# Noise injected by a p-term overlay correction

**Premises and notation.** A wafer gives $N$ scalar overlay readings, stacked as $w=m+\varepsilon$. The signature $m$ repeats on the next wafer. The noise $\varepsilon$ does not repeat: $E[\varepsilon]=0$, $E[\varepsilon\varepsilon^T]=\sigma^2 I$, independent from wafer to wafer. The correction model has $p$ linear terms, the columns of a known $N\times p$ matrix $X$ of rank $p$. The fit to $w$ is subtracted in full at the next exposure, unless a gain is stated. The symbol $\|v\|^2$ means $v^Tv$.

## Problem 1. One term

A single term of shape $\phi$ is fitted by least squares. Find the variance that the correction carries at each reading point, and its average. Evaluate both for $\phi_i=x_i$ with $x_i=-2,-1,0,1,2$.

**Solution.** Minimising $\|w-\beta\phi\|^2$ over $\beta$ gives

$$\hat\beta=\frac{\phi^Tw}{\phi^T\phi},\qquad \operatorname{Var}\hat\beta=\frac{\sigma^2\phi^T\phi}{(\phi^T\phi)^2}=\frac{\sigma^2}{\phi^T\phi}.$$

The correction at point $i$ is $\hat\beta\phi_i$, so its variance is $\sigma^2\phi_i^2/\phi^T\phi$. Summing over $i$ cancels the denominator:

$$\frac1N\sum_i\frac{\sigma^2\phi_i^2}{\phi^T\phi}=\frac{\sigma^2}{N}.$$

The shape sets where the noise goes; the average does not depend on it.

For the five points, $\phi^T\phi=10$. The variances are $\tfrac25,\tfrac1{10},0,\tfrac1{10},\tfrac25$ times $\sigma^2$, with average $\sigma^2/5$.

## Problem 2. p terms

Find the average injected variance for $p$ terms, orthogonal or not.

**Solution.** The normal equations give the coefficients $(X^TX)^{-1}X^Tw$. The fitted values are $Hw$ with

$$H=X(X^TX)^{-1}X^T,\qquad H^T=H,\qquad H^2=H.$$

The noise part of the correction is $H\varepsilon$. Its covariance is $\sigma^2HH^T=\sigma^2H$, so point $i$ receives $\sigma^2H_{ii}$. The trace is unchanged by cyclic permutation:

$$\operatorname{tr}H=\operatorname{tr}\big[(X^TX)^{-1}X^TX\big]=\operatorname{tr}I_p=p.$$

Hence

$$\boxed{\frac1N\sum_i\operatorname{Var}(Hw)_i=\frac{p\,\sigma^2}{N}}$$

This is an average over the fitted points. At another location with row of term values $a^T$, the variance is $\sigma^2a^T(X^TX)^{-1}a$.

Example: offset plus slope on the five points of Problem 1 gives $H_{ii}=\tfrac15+\tfrac{x_i^2}{10}$, that is $\tfrac35,\tfrac3{10},\tfrac15,\tfrac3{10},\tfrac35$. The sum is 2.

## Problem 3. What remains on the next wafer

Let $D$ be the expected mean-square difference between the signature and the correction at the $N$ points. Split it into a model part and a noise part.

**Solution.** The difference is

$$m-Hw=(I-H)m-H\varepsilon.$$

The cross term has zero expectation because $E[\varepsilon]=0$. The noise term gives $E\|H\varepsilon\|^2=\sigma^2\operatorname{tr}(H^TH)=\sigma^2\operatorname{tr}H=p\sigma^2$. Therefore

$$D=\frac{\|(I-H)m\|^2}{N}+\frac{p\,\sigma^2}{N}.$$

The first part is signature that the terms cannot describe. The second is injected noise. Readings on the next wafer carry fresh noise, independent of $\varepsilon$, so their expected mean square is $D+\sigma^2$. The added $\sigma^2$ is the same for every choice of terms, so comparing values of $D$ ranks the choices.

## Problem 4. When an added term pays

A nonzero column $\phi$, orthogonal to all columns of $X$, joins the model. When does $D$ fall? What changes if $\phi$ is not orthogonal?

**Solution.** The new projection is $H'=H+\phi\phi^T/\phi^T\phi$. The unexplained signature falls by the squared length of the part of $m$ along $\phi$:

$$\|(I-H)m\|^2-\|(I-H')m\|^2=\frac{(\phi^Tm)^2}{\phi^T\phi}.$$

Write $\beta=\phi^Tm/\phi^T\phi$ for the true coefficient and $s^2=\beta^2\phi^T\phi/N$ for the mean-square signature of the term. Problem 3 then gives

$$D'-D=\frac{\sigma^2}{N}-s^2 .$$

The term pays exactly when

$$\boxed{s^2>\frac{\sigma^2}{N}}\qquad\Longleftrightarrow\qquad|\beta|>\frac{\sigma}{\sqrt{\phi^T\phi}} .$$

By Problem 1, the right-hand side of the second form is the standard error of $\hat\beta$. The true coefficient must exceed its own standard error.

If $\phi$ is not orthogonal but lies outside the span of $X$, the new direction is $\psi=(I-H)\phi$. The derivation holds with $\psi$ in place of $\phi$, so the deciding signature is $(\psi^Tm)^2/(N\psi^T\psi)$.

Example: an offset is already fitted on the five points, and $\phi_i=x_i^2$ is proposed. The mean of $x_i^2$ is 2, so $\psi=(2,-1,-2,-1,2)$ and $\psi^T\psi=14$. For $m=(3,1,4,1,5)$ in units of length, $\psi^Tm=6$. The removable sum of squares is $36/14=18/7$, and the term pays if $\sigma^2<18/7$ in squared units.

## Problem 5. The residual of the fitted wafer

Compare the residual on the wafer used for the fit with the reading expected on the next wafer. Then turn the condition of Problem 4 into one on the fitted coefficient, with $\sigma$ known.

**Solution.** The residual is $(I-H)w$. Since $\operatorname{tr}(I-H)=N-p$,

$$\frac{E\|(I-H)w\|^2}{N}=\frac{\|(I-H)m\|^2}{N}+\frac{(N-p)\sigma^2}{N}.$$

Subtracting this from $D+\sigma^2$ leaves $2p\sigma^2/N$. The fitted wafer understates the next one by twice the injected variance.

Adding an orthogonal term changes the expected residual by $-s^2-\sigma^2/N$. This is negative even for $s=0$, so a smaller residual on the fitted wafer does not show that the term pays.

The fitted signature $\hat s^2=\hat\beta^2\phi^T\phi/N$ has expectation

$$E[\hat s^2]=\frac{\phi^T\phi}{N}\left(\beta^2+\frac{\sigma^2}{\phi^T\phi}\right)=s^2+\frac{\sigma^2}{N}.$$

Thus $\hat s^2-\sigma^2/N$ is an unbiased estimate of $s^2$, and $\hat s^2-2\sigma^2/N$ is an unbiased estimate of the gain $D-D'$. The estimated gain is positive when

$$\hat s^2>\frac{2\sigma^2}{N}.$$

For Gaussian noise and $s=0$, the ratio $\hat\beta\sqrt{\phi^T\phi}/\sigma$ is standard normal. A term without signature then passes with probability $P(|Z|>\sqrt2)=\operatorname{erfc}(1)$, which is 0.157.

## Problem 6. Two axes per mark

Each of $n$ marks at $(x_i,y_i)$ is read along both axes. All $2n$ readings have independent noise of variance $\sigma^2$. The six-parameter wafer grid model is

$$\Delta x=t_x+k_1x+k_2y,\qquad \Delta y=t_y+k_3x+k_4y .$$

(a) Find the injected variance per axis and per mark. (b) Let $\sum x_i^2=\sum y_i^2=n\rho^2$. When do separate scalings $k_1,k_4$ pay against one common scaling?

**Solution.** (a) Here $N=2n$ and $p=6$. The average per reading, hence per axis, is

$$\frac{6\sigma^2}{2n}=\frac{3\sigma^2}{n}.$$

The mean squared length of the injected vector at a mark is the sum over both axes, $6\sigma^2/n$.

From here on, mean squares are *per mark*: both axes are summed and the total is divided by $n$. This doubles signature and noise alike relative to the average per reading. The condition for an orthogonal term becomes $s^2>\sigma^2/n$, with $s^2$ also taken per mark.

(b) Write $k_1=M+\delta$ and $k_4=M-\delta$. The common scaling $M$ has the column $(x;y)$, and the difference $\delta$ has the column $(x;-y)$. Their product is $\sum x_i^2-\sum y_i^2=0$, so they are orthogonal. The difference term has

$$s_\delta^2=\frac{\delta^2}{n}\sum_i(x_i^2+y_i^2)=2\rho^2\delta^2,\qquad \delta=\frac{k_1-k_4}{2}.$$

If the other columns are orthogonal to these two, separate scalings pay when $2\rho^2\delta^2>\sigma^2/n$. Large scalings do not suffice; their difference decides.

## Problem 7. Run-to-run gain

One wafer per run is measured with the correction $Xc_t$ already applied. The fitted remainder updates the coefficients with gain $\lambda$, $0<\lambda\le1$. The signature stays constant. Find the injected variance after many runs and the new condition for a term.

**Solution.** Let $b=(X^TX)^{-1}X^Tm$. The reading is $m-Xc_t+\varepsilon_t$, and its fit is $b-c_t+\eta_t$, where $\eta_t=(X^TX)^{-1}X^T\varepsilon_t$. With $d_t=c_t-b$, the update $c_{t+1}=c_t+\lambda(b-c_t+\eta_t)$ becomes

$$d_{t+1}=(1-\lambda)d_t+\lambda\eta_t .$$

The mean of $d_t$ decays to zero because $0\le1-\lambda<1$. The noise $\eta_t$ is independent of $d_t$ and has covariance $C=\sigma^2(X^TX)^{-1}$. The steady covariance $V$ obeys

$$V=(1-\lambda)^2V+\lambda^2C\quad\Rightarrow\quad V=\frac{\lambda^2}{1-(1-\lambda)^2}\,C=\frac{\lambda}{2-\lambda}\,C .$$

Every injected variance is multiplied by $g=\lambda/(2-\lambda)$. Per mark, the injection is $g\,p\,\sigma^2/n$, and an orthogonal term pays when

$$s^2>g\,\frac{\sigma^2}{n}.$$

At $\lambda=1$, $g=1$ and the earlier condition returns.

## Problem 8. Six parameters from 40 marks

A model wafer has 40 marks on three centred rings, equally spaced on each: 8 marks at radius 5 cm, 16 at 10 cm and 16 at 14 cm. The noise per axis is assumed to be $\sigma=$ 1 nm. The true signature is assumed to consist of the six terms of Problem 6, with

- $t_x=$ 1 nm and $t_y=$ 0.5 nm;
- $k_1=$ 8, $k_2=$ 5, $k_3=$ 1.5 and $k_4=$ 6 nm/m.

(a) Find the injected noise. (b) Decide which terms pay at full gain. (c) Test separate scalings against a common one. (d) Find the injection at radius 15 cm. (e) Repeat the decisions for an assumed run-to-run gain $\lambda=$ 0.3.

**Solution.** *Orthogonality.* On a ring of at least three equally spaced marks, the sums of $\cos\theta$, $\sin\theta$ and $\sin\theta\cos\theta$ vanish, and $\cos^2\theta$ and $\sin^2\theta$ each average $\tfrac12$. The six columns are therefore orthogonal, with

$$\rho^2=\frac{n_1r_1^2+n_2r_2^2+n_3r_3^2}{2n},$$

so $\rho=$ 7.85 cm.

**(a)** Per axis, the average injected variance is $3\sigma^2/n=$ 0.0750 nm², or 0.274 nm root mean square. Per mark, it is $6\sigma^2/n=$ 0.150 nm².

**(b)** The threshold per term is $\sigma^2/n=$ 0.0250 nm². A translation has $s^2=t^2$, and a linear term has $s^2=k^2\rho^2$. The thresholds for the coefficients are $\sigma/\sqrt n=$ 0.158 nm and $\sigma/(\rho\sqrt n)=$ 2.01 nm/m.

| Term | $s^2$ (nm²) | $s^2/(\sigma^2/n)$ | Pays |
|---|---|---|---|
| $t_x$ | 1 | 40 | yes |
| $t_y$ | 0.250 | 10 | yes |
| $k_1$ | 0.395 | 15.8 | yes |
| $k_2$ | 0.154 | 6.17 | yes |
| $k_3$ | 0.0139 | 0.555 | no |
| $k_4$ | 0.222 | 8.88 | yes |

Without correction, the mean-square signature per mark is 2.04 nm². All six terms leave 0.150 nm². Leaving out $k_3$ gives $5\sigma^2/n+k_3^2\rho^2=$ 0.139 nm², which is lower. Because the contributions of orthogonal terms add, this is the lowest value for any subset of these six terms.

**(c)** Half the scaling difference is $\delta=$ 1 nm/m, so $2\rho^2\delta^2=$ 0.0123 nm². This lies below $\sigma^2/n$. Both scalings pay against no scaling, yet one common scaling does better than two separate ones. With $k_3$ also left out, four terms remain and $D=$ 0.126 nm² per mark.

**(d)** At radius $r$, orthogonality reduces the variance formula of Problem 2 to

$$\frac{\sigma^2}{n}\left(1+\frac{x^2+y^2}{\rho^2}\right)=\frac{\sigma^2}{n}\left(1+\frac{r^2}{\rho^2}\right)\quad\text{per axis.}$$

Both axes together give 0.232 nm² at 15 cm, above the mark average of 0.150 nm². Averaging the formula over the marks, where the mean of $r^2$ is $2\rho^2$, returns $3\sigma^2/n$ per axis.

**(e)** The factor is $g=$ 0.176. The threshold falls to 0.00441 nm², below both $k_3^2\rho^2$ and $2\rho^2\delta^2$. Now $k_3$ and separate scalings pay, and the full six-parameter model leaves $6g\sigma^2/n=$ 0.0265 nm² per mark in the steady state. Under the constant signature assumed here, the lower gain reverses both decisions made at full gain.

The threshold $g\sigma^2/n$ is compared with the signatures of $k_3$ and of the scaling difference as the gain $\lambda$ varies, with $\sigma=$ 1 nm, the 40 marks and the true signature held fixed. The threshold rises with $\lambda$ and passes the scaling difference at $\lambda=$ 0.661 and $k_3$ at $\lambda=$ 0.714. Each term pays only at gains below its own crossing.

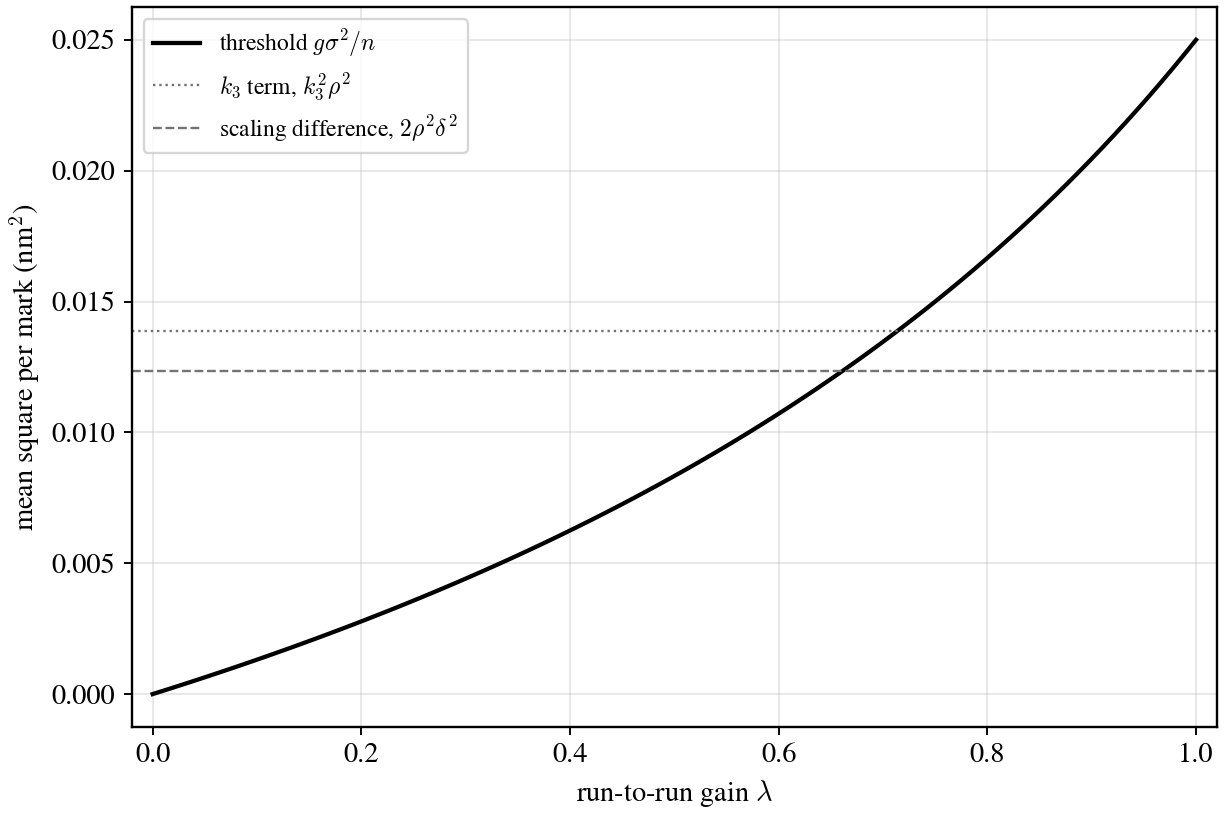

